\section{Scan averaging of lens distortion and magnification error}

A scanner exposes each wafer point while that point crosses an illuminated slit. During the crossing the lens displaces the image by an amount that depends on the position in the slit. The resist integrates these displaced images. For a uniform slit and matched stages, two results follow:
\begin{itemize}
\item To leading order in displacement over pitch, lens distortion shifts a fringe by its average along the scan and lowers the contrast through its variance along the scan.
\item A magnification error $e$ in the scan direction prints no magnification along the scan. Over a slit of width $w$ it smears the image by $|e|w$ and multiplies the modulation of a grating of pitch $p$ by $\mathrm{sinc}(ew/p)$, where $\mathrm{sinc}(z)=\sin(\pi z)/(\pi z)$ and $\mathrm{sinc}(0)=1$.
\end{itemize}

\subsection{Premises and conventions}

All lengths are at wafer scale. The nominal reduction and the image inversion are absorbed into the reticle coordinates. The lens is at rest, with its axis at the origin of the coordinates $(x,y)$, and $y$ is the scan direction.

\begin{enumerate}
\item The slit covers $b-w/2\le y\le b+w/2$. Its centre may lie at a distance $b$ from the axis. The irradiance in it is uniform, with value $S_0$.
\item Light arriving at image point $\mathbf r=(x,y)$ belongs to the pattern point whose ideal image lies at $\mathbf r-\mathbf d(\mathbf r)$. This defines the distortion $\mathbf d=(d_x,d_y)$ as a function of image position.
\item Apart from this displacement, the lens forms the same relative image $I$ everywhere in the slit.
\item The wafer moves at constant speed $v$ along $+y$. Matched stages means that the ideal image of the reticle moves at the same velocity.
\item The resist records the time integral of the irradiance.
\end{enumerate}

Capital letters $(X,Y)$ denote a point fixed on the wafer. Angle brackets denote the average over the slit at fixed $X$:
\begin{equation}
\langle f\rangle=\frac1w\int_{b-w/2}^{b+w/2} f(X,y)\,dy .
\end{equation}

\subsection{From time integral to slit average}

At time $t$ the wafer point $(X,Y)$ is at the lens position $x=X$, $y=Y+vt$. The pattern has moved by $vt$ as well. The pattern coordinate seen by the wafer point is therefore
\begin{equation}
\boldsymbol\rho=\bigl(X-d_x,\;Y+vt-d_y-vt\bigr)=\bigl(X-d_x(X,y),\;Y-d_y(X,y)\bigr).
\end{equation}
The two motions cancel, and time survives only in the argument $y$ of the distortion. With $dt=dy/v$ the dose is
\begin{equation}
D(X,Y)=\frac{S_0}{v}\int_{b-w/2}^{b+w/2} I(\boldsymbol\rho)\,dy
=\frac{S_0w}{v}\,\bigl\langle I\bigl(X-d_x,\,Y-d_y\bigr)\bigr\rangle .
\label{eq:dose}
\end{equation}
The set of displacements in this average depends on $X$ but not on $Y$. All points along one scan line thus receive the same set of displacements.

\subsection{Average and variance for an isolated feature}

Take a line parallel to $x$, with a non-negative profile $I(Y)$ of finite area, centroid $Y_0$ and variance $s^2$. By \eqref{eq:dose} its recorded profile at fixed $X$ is $\langle I(Y-d_y)\rangle$. Substituting $Y=Y'+d_y$ inside the average leaves the area unchanged. The recorded centroid is
\begin{equation}
\langle Y_0+d_y\rangle=Y_0+\bar d_y,\qquad \bar d_y=\langle d_y\rangle .
\end{equation}
About this centroid, the second moment is
\begin{equation}
\bigl\langle s^2+(d_y-\bar d_y)^2\bigr\rangle=s^2+\sigma_y^2,\qquad
\sigma_y^2=\langle d_y^2\rangle-\bar d_y^{\,2}.
\end{equation}
The cross term vanishes because $Y'-Y_0$ has zero mean over the profile. The centroid moves by the average distortion, and the variance of the distortion adds to that of the profile. No expansion in small displacements was needed.

\subsection{Average and variance for a grating}

Let the ideal image be a grating with modulation $m$ and pitch $p$ along $y$:
\begin{equation}
I=1+m\cos(qY),\qquad q=2\pi/p .
\end{equation}
Dividing \eqref{eq:dose} by $S_0w/v$ gives the relative dose
\begin{equation}
1+m\,\mathrm{Re}\bigl[C\,e^{iqY}\bigr],\qquad C=\langle e^{-iq d_y}\rangle .
\label{eq:C}
\end{equation}
Write $C=|C|e^{-iq\delta}$. The modulated part is then $m|C|\cos[q(Y-\delta)]$. Hence $|C|$ is the contrast factor and $\delta$ is the fringe displacement.

To relate these to the moments, set $\Delta=d_y-\bar d_y$, so that $\langle\Delta\rangle=0$. Expanding the exponential for bounded $\Delta$ and small $q|\Delta|$ gives
\begin{equation}
C=e^{-iq\bar d_y}\langle e^{-iq\Delta}\rangle
=e^{-iq\bar d_y}\left[1-\frac{q^2\sigma_y^2}{2}+\frac{i q^3\mu_3}{6}+O(q^4)\right],
\quad \mu_3=\langle\Delta^3\rangle .
\end{equation}
The real part of $\langle e^{-iq\Delta}\rangle$ is even in $q$ and the imaginary part is odd. Modulus and phase therefore give
\begin{equation}
|C|=1-\frac{q^2\sigma_y^2}{2}+O(q^4),\qquad
\delta=\bar d_y-\frac{q^2\mu_3}{6}+O(q^4).
\label{eq:small}
\end{equation}
The fringe follows the average distortion to leading order. An asymmetric distribution of displacements adds a pitch-dependent shift through $\mu_3$.

For a grating with pitch along $x$, the same steps apply at each $X$ with $d_y$ replaced by $d_x$. The factor $C$ then depends on $X$, and $\delta(X)$ is the displacement read from the local phase.

\subsection{Magnification error along the scan}

Let $d_x=0$ and $d_y=ey$. By premise 2, an ideal image coordinate $y_0$ is imaged at $y=y_0+ey$, so $y=y_0/(1-e)$. To first order in $e$ this is a relative magnification error $e$.

With $y=b+\eta$, the average displacement is $\bar d_y=eb$. It is the same for every $X$ and $Y$: a translation of the field, and zero for a slit centred on the axis. Since the displacement does not grow with $Y$, no magnification is printed along the scan.

The displacements fill an interval of length $|e|w$ uniformly. Equation~\eqref{eq:C} becomes
\begin{equation}
C=e^{-iqeb}\,\frac1w\int_{-w/2}^{w/2}e^{-iqe\eta}\,d\eta
=e^{-iqeb}\,\frac{\sin(qew/2)}{qew/2}
=e^{-iqeb}\,\mathrm{sinc}\!\left(\frac{ew}{p}\right).
\label{eq:sinc}
\end{equation}
The odd part of the integrand drops out, which leaves a real factor. The modulation vanishes when $|e|w=p$. For $p<|e|w<2p$ the factor is negative: bright and dark lines exchange places, and the contrast is its absolute value.

The real factor $\mathrm{sinc}(ew/p)$ in \eqref{eq:sinc} is plotted with its sign against the ratio of smear to pitch, for $e>0$, a uniform slit and matched stages. It starts flat near 1, crosses zero at $ew=p$ and stays negative until it returns to zero at $ew=2p$. The reversed fringes between these zeros are much weaker than those of the unsmeared grating.

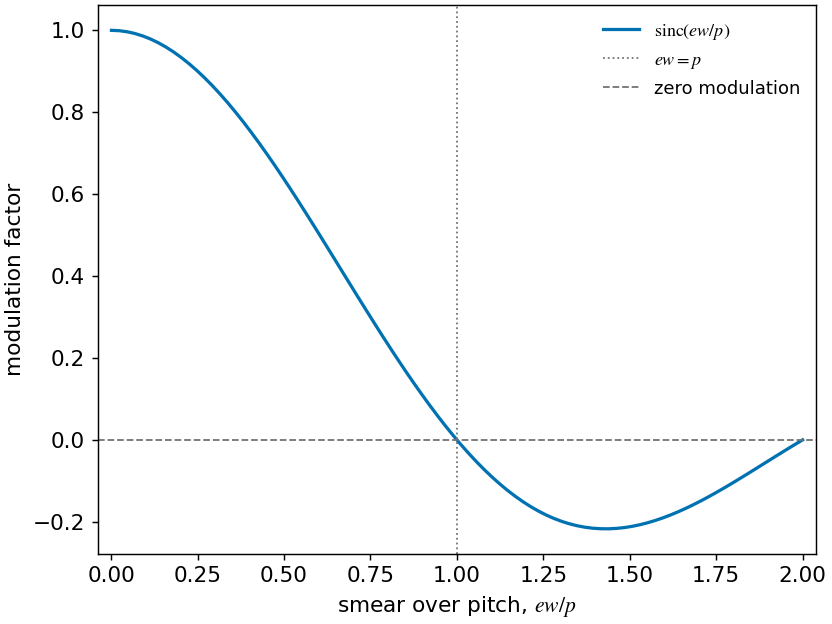

The variance of a uniform distribution of length $|e|w$ is $e^2w^2/12$. Inserted in \eqref{eq:small}, it gives $1-\pi^2e^2w^2/(6p^2)$, which is the start of the expansion of \eqref{eq:sinc}.

An isotropic lens magnification error has $d_x=ex$ as well. This displacement is constant along $y$, so it prints in full without blur. Matched stages thus turn an isotropic lens error into a printed magnification error across the scan alone, together with a smear along the scan.

\subsection{Where the scan magnification comes from}

Now relax premise 4 and let the ideal reticle image move at speed $(1-s)v$. Since $vt=y-Y$, the pattern coordinate along the scan is
\begin{equation}
\rho_y=y-d_y-(1-s)(y-Y)=(1-s)Y-(d_y-sy).
\end{equation}
The first term prints the pattern coordinate $\rho_y$ at $Y=\rho_y/(1-s)$. This is a magnification set by the stages. The second term is the displacement left to blur the image. For $d_y=ey$ and $s=e$ it vanishes, and the scan prints the lens magnification $1/(1-e)$ at full contrast. The speed ratio sets the printed scale along the scan, and its mismatch to the lens sets the smear.

\subsection{Third-order distortion}

Return to matched stages, and let the lens have an isotropic magnification error $e$ and a third-order distortion coefficient $\kappa$:
\begin{equation}
\mathbf d=\bigl[e+\kappa(x^2+y^2)\bigr](x,y).
\end{equation}
Put $y=b+\eta$ with $|\eta|\le w/2$. The odd moments of $\eta$ vanish, and the even ones are
\begin{equation}
\langle\eta^{2n}\rangle=\frac{(w/2)^{2n}}{2n+1},\quad\text{so}\quad
\langle\eta^2\rangle=\frac{w^2}{12},\quad
\langle\eta^4\rangle=\frac{w^4}{80},\quad
\langle\eta^6\rangle=\frac{w^6}{448}.
\end{equation}

\paragraph{Across the scan.} Expanding $y^2=b^2+2b\eta+\eta^2$ and averaging gives
\begin{equation}
\bar d_x=x\left[e+\kappa\left(x^2+b^2+\frac{w^2}{12}\right)\right].
\end{equation}
The deviation from the average is $\kappa x(2b\eta+\eta^2-w^2/12)$. Its two parts, $2b\eta$ and $\eta^2-w^2/12$, are uncorrelated because their product is odd. With $\langle(\eta^2-w^2/12)^2\rangle=w^4/80-w^4/144=w^4/180$,
\begin{equation}
\sigma_x^2=\kappa^2x^2\left(\frac{b^2w^2}{3}+\frac{w^4}{180}\right).
\end{equation}

\paragraph{Along the scan.} Expanding $y^3=(b+\eta)^3$ and collecting powers of $\eta$ gives
\begin{equation}
d_y=b\bigl[e+\kappa(x^2+b^2)\bigr]+a\eta+3\kappa b\eta^2+\kappa\eta^3,
\qquad a=e+\kappa(x^2+3b^2).
\end{equation}
Here $a$ is the local magnification error $\partial d_y/\partial y$ at the slit centre. The average is
\begin{equation}
\bar d_y=b\left[e+\kappa\left(x^2+b^2+\frac{w^2}{4}\right)\right].
\end{equation}
The odd part $a\eta+\kappa\eta^3$ and the even part $3\kappa b(\eta^2-w^2/12)$ are uncorrelated. Adding their variances yields
\begin{equation}
\sigma_y^2=\frac{a^2w^2}{12}+\frac{a\kappa w^4}{40}+\frac{\kappa^2w^6}{448}+\frac{\kappa^2b^2w^4}{20}.
\end{equation}

For $b=0$ the average $\bar d_y$ vanishes at every $x$. For an off-axis slit, the term $\kappa b x^2$ survives: a straight line parallel to $x$ prints as a parabola.

\subsection{Numerical illustration: a model ArF immersion lens}

The wavelength is given as 193 nm. All remaining inputs are assumed parameters of a model lens: numerical aperture 1.35, slit width $w=$ 5 mm, slit offset $b=$ 5 mm, position $x=$ 13 mm, magnification error $e=$ 1 nm/mm, distortion coefficient $\kappa=$ 0.002 nm/mm$^3$ and pitch $p=$ 80 nm.

Let two mutually coherent plane waves of wavelength $\lambda$ in vacuum and equal amplitude, with electric fields along the grating lines, meet at the image in a medium of refractive index $n_{\mathrm i}$, at angles $\pm\theta$ to the axis. Their irradiance is proportional to $1+\cos(4\pi n_{\mathrm i}Y\sin\theta/\lambda)$, a grating of pitch $p=\lambda/(2n_{\mathrm i}\sin\theta)$. The lens passes both waves if $n_{\mathrm i}\sin\theta=\lambda/(2p)$ does not exceed the numerical aperture. The smallest such pitch here is 71.5 nm, so the chosen grating passes the lens.

With $e$ alone, the smear along the scan is $ew=$ 5 nm, and \eqref{eq:sinc} gives a contrast factor of 0.99359. With $e$ and $\kappa$ together, the formulas above give:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Across scan ($x$) & Along scan ($y$)\\
\hline
Average displacement (nm) & 18.1 & 7.00\\
Standard deviation (nm) & 0.378 & 2.16\\
$1-q^2\sigma^2/2$ & 0.99956 & 0.98562\\
\hline
\end{tabular}
\end{center}

For the grating with pitch along $y$, direct integration of \eqref{eq:C} gives a contrast factor of 0.98568 and a fringe displacement of 7.0018 nm. The average distortion exceeds this displacement by 7.3 × 10⁻⁴ nm, the shift due to the asymmetry of the displacements. Between $x=0$ and the chosen $x$, a line parallel to $x$ bends by $\kappa bx^2=$ 1.69 nm.

In this model, the lens displacement across the scan prints as a position error that varies with $x$. Along the scan, the field prints with a shift and a bow, while the variation of the displacement within the slit becomes loss of contrast.